Ionic conductivity from current fluctuations: the Nernst–Einstein relation and the Haven ratio

An oxide layer that conducts by moving oxygen ions has two transport coefficients that are easily confused. The tracer diffusion coefficient D* describes how far one marked ion wanders. The ionic conductivity σ describes how the total charge drifts in a field. The Nernst–Einstein relation estimates σ from D*, and the Haven ratio gives the correction. Both follow from the equilibrium fluctuations of the ionic current. For a small concentration of independent vacancies the Haven ratio equals the tracer correlation factor, which is calculated below for a simple cubic anion lattice.

1. Premises and conventions

SI units are used. k is Boltzmann's constant, T the temperature and e > 0 the elementary charge. Angle brackets ⟨…⟩ denote an average over field-free equilibrium.

(P1) The system consists of classical ions with fixed charges q_i, masses m_i, positions r_i, momenta p_i and velocities v_i = p_i/m_i, in a periodic cell of volume V. The forces F_i between them derive from a potential energy. The cell is neutral, Σ q_i = 0, and its total momentum is zero.

(P2) E is the macroscopic field inside the cell. It is uniform and weak, and it exerts the force q_i E on ion i. The boundary is conducting, so the polarisation of the cell adds no further uniform field.

(P3) The time integrals of the velocity correlations converge, separately for an ion with itself and for the sum over distinct ions. The limit V → ∞ is taken before the limit of long time.

(P4) The material has cubic symmetry, so σ is a scalar.

The total ionic current is J = Σ q_i v_i, and the current density is ⟨J⟩_E/V, where ⟨…⟩_E is the average with the field on. Conductivity is defined by ⟨J⟩_E/V = σE in the steady state. Electronic conduction is not part of this σ.

2. The Green–Kubo formula

Without a field the phase-space density is

f₀ ∝ exp(−H₀/kT) δ(Σ p_i),

where H₀ is the energy and the delta function fixes the total momentum. Switch on E at time 0 and write the density as f₀ + f₁, with f₁ of first order in E. Let 𝓛 = Σ (v_i·∂/∂r_i + F_i·∂/∂p_i) be the field-free Liouville operator. The first-order part of Liouville's equation is

∂f₁/∂t + 𝓛f₁ = −Σ q_i E·∂f₀/∂p_i.

On the right, the derivative of the delta function carries the factor Σ q_i = 0 and drops out. The derivative of the exponential gives −v_i/kT for each ion. Hence

∂f₁/∂t + 𝓛f₁ = (E·J/kT) f₀.

With f₁ = 0 at time 0, the solution is

f₁(t) = (1/kT) ∫₀ᵗ ds exp(−𝓛s) [(E·J) f₀].

The operator exp(−𝓛s) replaces a phase function by its value a time s earlier on the field-free trajectory. It leaves f₀ unchanged, because 𝓛f₀ = 0. Multiply by J and integrate over phase space. The zeroth-order current vanishes, since f₀ is even in the momenta and J is odd. What remains is

⟨J⟩_E(t) = (1/kT) ∫₀ᵗ ds ⟨J(0) [E·J(−s)]⟩ = (1/kT) ∫₀ᵗ ds ⟨J(s) [E·J(0)]⟩.

The second form uses the stationarity of equilibrium. By cubic symmetry, different Cartesian components of J are uncorrelated in this average and equal components contribute equally, so each contributes one third of the scalar product. Dividing by V and letting t → ∞ gives

σ = (1/(3VkT)) ∫₀^∞ ⟨J(0)·J(t)⟩ dt.   (A)

3. Self terms and cross terms

Insert J = Σ q_i v_i into (A) and separate the pairs i = j from the pairs i ≠ j:

σ = (1/(3VkT)) [ Σ_i q_i² ∫₀^∞ ⟨v_i(0)·v_i(t)⟩ dt + Σ_(i≠j) q_i q_j ∫₀^∞ ⟨v_i(0)·v_j(t)⟩ dt ].

The self-diffusion coefficient of species α is

D_α = (1/3) ∫₀^∞ ⟨v_i(0)·v_i(t)⟩ dt, for any ion i of species α.

If species α has N_α ions, number density n_α = N_α/V and charge q_α, the self terms add up to the Nernst–Einstein conductivity

σ_NE = Σ_α n_α q_α² D_α/kT.   (B)

Let Δ be minus the ratio of the cross sum to the self sum:

Δ = −[Σ_(i≠j) q_i q_j ∫₀^∞ ⟨v_i(0)·v_j(t)⟩ dt] / [Σ_i q_i² ∫₀^∞ ⟨v_i(0)·v_i(t)⟩ dt].

Then

σ = σ_NE (1 − Δ),  H_R = σ_NE/σ = 1/(1 − Δ).   (C)

H_R is the Haven ratio. A positive Δ means that the cross terms reduce the conductivity. A negative Δ means that they raise it, and then H_R < 1.

4. The same result in terms of displacements

Ions that hop are easier to describe by displacements than by velocities. The charge displacement during time t is

ΔP(t) = ∫₀ᵗ J(s) ds = Σ q_i Δr_i(t).

Write C(s) = ⟨J(0)·J(s)⟩. Squaring the integral and using stationarity gives

⟨|ΔP(t)|²⟩ = 2 ∫₀ᵗ (t − s) C(s) ds = 2 ∫₀ᵗ Φ(u) du, with Φ(u) = ∫₀ᵘ C(s) ds.

The last step is an integration by parts. By (P3), Φ(u) tends to a limit Φ(∞), and the time average of Φ tends to the same limit. Therefore ⟨|ΔP|²⟩/t → 2Φ(∞), and (A) becomes

σ = lim ⟨|ΔP(t)|²⟩/(6VkT t) for t → ∞.   (D)

The same argument for one ion gives D_α = lim ⟨|Δr_i(t)|²⟩/(6t).

5. A dilute vacancy model

Consider a model oxide with these further premises.

(M1) The cations vibrate about fixed sites of a framework. Oxygen ions, with charge q = −2e, occupy a simple cubic lattice of spacing a. The density of anion sites is n_s = 1/a³.

(M2) A fraction x of the anion sites is vacant. Vacancies interact neither with each other nor with dopants, apart from the rule that a site holds at most one ion. Results are taken to leading order in x.

(M3) A vacancy exchanges places with each of its six neighbouring oxygen ions at the same rate w.

Displacements are measured from the cation framework. This leaves ΔP unchanged, because a common shift of all ions contributes Σ q_i = 0. It also leaves D* unchanged for V → ∞: with N mobile ions, the framework shifts relative to the centre of mass by a mass fraction of order 1/N times the summed ion displacement, so the mean square shift per unit time falls as 1/N. Vibrations stay bounded per ion and drop out on division by t.

Conductivity. When a vacancy moves by d, one oxygen ion moves by −d. Summed over all exchanges,

ΔP = q Σ_ions Δr_i = −q Σ_vacancies ΔR_v.

To leading order in x the N_v vacancies walk independently. Each makes 6w hops per unit time, of length a, with no correlation between successive directions because all six rates are equal. So ⟨|ΔR_v|²⟩ = 6wa²t, and the vacancy diffusion coefficient is D_v = wa². Equation (D), with vacancy density n_v = x n_s, gives

σ = n_v q² D_v/kT = x n_s q² w a²/kT.   (E)

Tracer diffusion. Each of the six neighbours of a marked ion is vacant with probability x, so the ion jumps at the total rate ν = 6xw. Its jumps are correlated: immediately after a jump the vacancy sits behind the ion and can pull it back. Let κ be the mean cosine of the angle between successive jumps. By the fourfold symmetry about the jump axis, the mean of the next jump after a jump u is κu, the mean of the one after that is κ²u, and so on. The mean of all later displacement is therefore uκ/(1 − κ), provided |κ| < 1, which section 6 confirms.

During a long time t the ion makes νt jumps on average. Each contributes a² from its own square and 2a²κ/(1 − κ) from its products with later jumps. The fraction of jumps whose correlated successors fall outside the time window tends to zero. Hence

⟨|Δr|²⟩ = νt a² f, with f = 1 + 2κ/(1 − κ) = (1 + κ)/(1 − κ),

D* = νa² f/6 = f x w a².   (F)

f is the tracer correlation factor. The cations have zero diffusion coefficient in this model, and the oxygen density is n_s(1 − x), which is n_s to leading order. Equation (B) then gives

σ_NE = n_s q² D*/kT = f x n_s q² w a²/kT.

Division by (E) gives the central result:

H_R = σ_NE/σ = f,  Δ = 1 − 1/f.   (G)

The charge, the temperature and the hop rate cancel. The Haven ratio measures the memory in the path of a marked ion, a memory that the path of the vacancy lacks.

6. Calculating the correlation factor

Place the marked ion at the origin just after a jump along the unit vector n. Measure positions in units of a. The vacancy sits at s₀ = −n. Let g(s) be the mean number of its visits to site s before it exchanges with the marked ion, and set g(0) = 0. Each hop goes to any of the six neighbours with probability 1/6. Counting arrivals gives, on the whole lattice,

g(s) − (1/6) Σ_neighbours g(s′) = δ(s, s₀) − p δ(s, 0),

where δ(s, s′) is the Kronecker delta and p is the probability that the vacancy ever exchanges with the ion. The lattice Green function

G(s) = ∫ d³θ/(2π)³ cos(θ·s)/(1 − λ), λ = (cos θ_x + cos θ_y + cos θ_z)/3,

with each angle running from −π to π, solves the equation with the single source δ(s, 0). Therefore

g(s) = G(s − s₀) − p G(s).

This is the required solution: both sides vanish at large distance, and a solution of the source-free equation that vanishes at large distance is zero by the maximum principle.

An exchange from neighbour site s has probability g(s)/6 and moves the ion by s. If this vacancy never returns, another one causes the next jump. To leading order in x it arrives without directional preference, so it adds nothing to the mean cosine. Thus κ = Σ_s (s·n) g(s)/6 over the six neighbours. The term −pG(s) is equal for all six and cancels, which leaves

κ = −[G(0) − G(2n)]/6.

Since κ is an average of cosines with total weight p, |κ| ≤ p. The walk in three dimensions is transient, so p < 1 and |κ| < 1, as needed above.

Take n along x. With 1 − cos 2θ_x = 2 sin²θ_x,

κ = −∫ d³θ/(2π)³ sin²θ_x/(3 − cos θ_x − cos θ_y − cos θ_z).

The integral over θ_z follows from (1/2π) ∫ dθ/(A − cos θ) = 1/√(A² − 1) for A > 1. Here A = 3 − cos θ_x − cos θ_y = 1 + 2η, with η = sin²(θ_x/2) + sin²(θ_y/2), so √(A² − 1) = 2√(η(1 + η)). By symmetry the remaining angles can be restricted to 0…π:

κ = −(1/(2π²)) ∫₀^π dθ_x ∫₀^π dθ_y sin²θ_x/√(η(1 + η)).   (H)

The integrand is nowhere negative, so κ < 0. It follows that f < 1 and Δ < 0: in this model the cross terms raise the conductivity above the Nernst–Einstein value. Numerical integration gives κ = −0.2098 and f = 0.6531.

7. Illustration: a yttria-stabilised zirconia layer at 1200 K

Take a model oxide layer of composition (ZrO₂)₁₋ᵧ(Y₂O₃)ᵧ with y = 8 mol% during an anneal at 1200 K. The premises of section 5 are applied to it, including the leading order in x. Two parameters are assumed: an anion spacing a = 0.26 nm and an exchange rate w = 10¹⁰ s⁻¹ at this temperature. The results belong to this model.

Vacancy fraction. One formula unit has (1 − y) + 2y = 1 + y cations. With two anion sites per cation there are 2(1 + y) sites. The oxygen count is 2(1 − y) + 3y = 2 + y, so y sites are empty:

x = y/[2(1 + y)] = 0.0370.

Vacancy density: n_v = x/a³ = 2.11 × 10²⁷ m⁻³.

Vacancy diffusion coefficient: D_v = wa² = 6.76 × 10⁻¹⁰ m²/s.

Ionic conductivity from (E), with q² = 4e²: σ = 8.83 S/m.

Tracer diffusion coefficient from (F): D* = 1.64 × 10⁻¹¹ m²/s.

Nernst–Einstein conductivity from (B): σ_NE = 5.77 S/m.

Haven ratio and cross term from (G): H_R = 0.653 and Δ = −0.531.

An engineer who inserts the tracer coefficient of this model into the Nernst–Einstein relation obtains σ_NE, which is lower than σ. Dividing σ_NE by f = 0.653 restores the ionic conductivity of the layer.

The ionic conductivity σ lies above the Nernst–Einstein value σ_NE at every yttria content y > 0 in the figure, which shows both against y for fixed T = 1200 K, a = 0.26 nm and w = 10¹⁰ s⁻¹. Both rise almost in proportion to y, and the gap between them widens, while their ratio σ_NE/σ stays at f = 0.653.

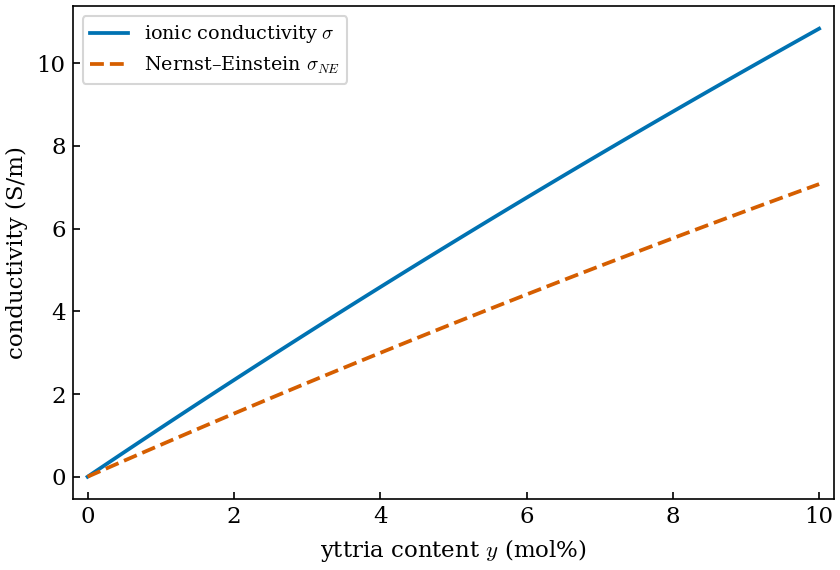

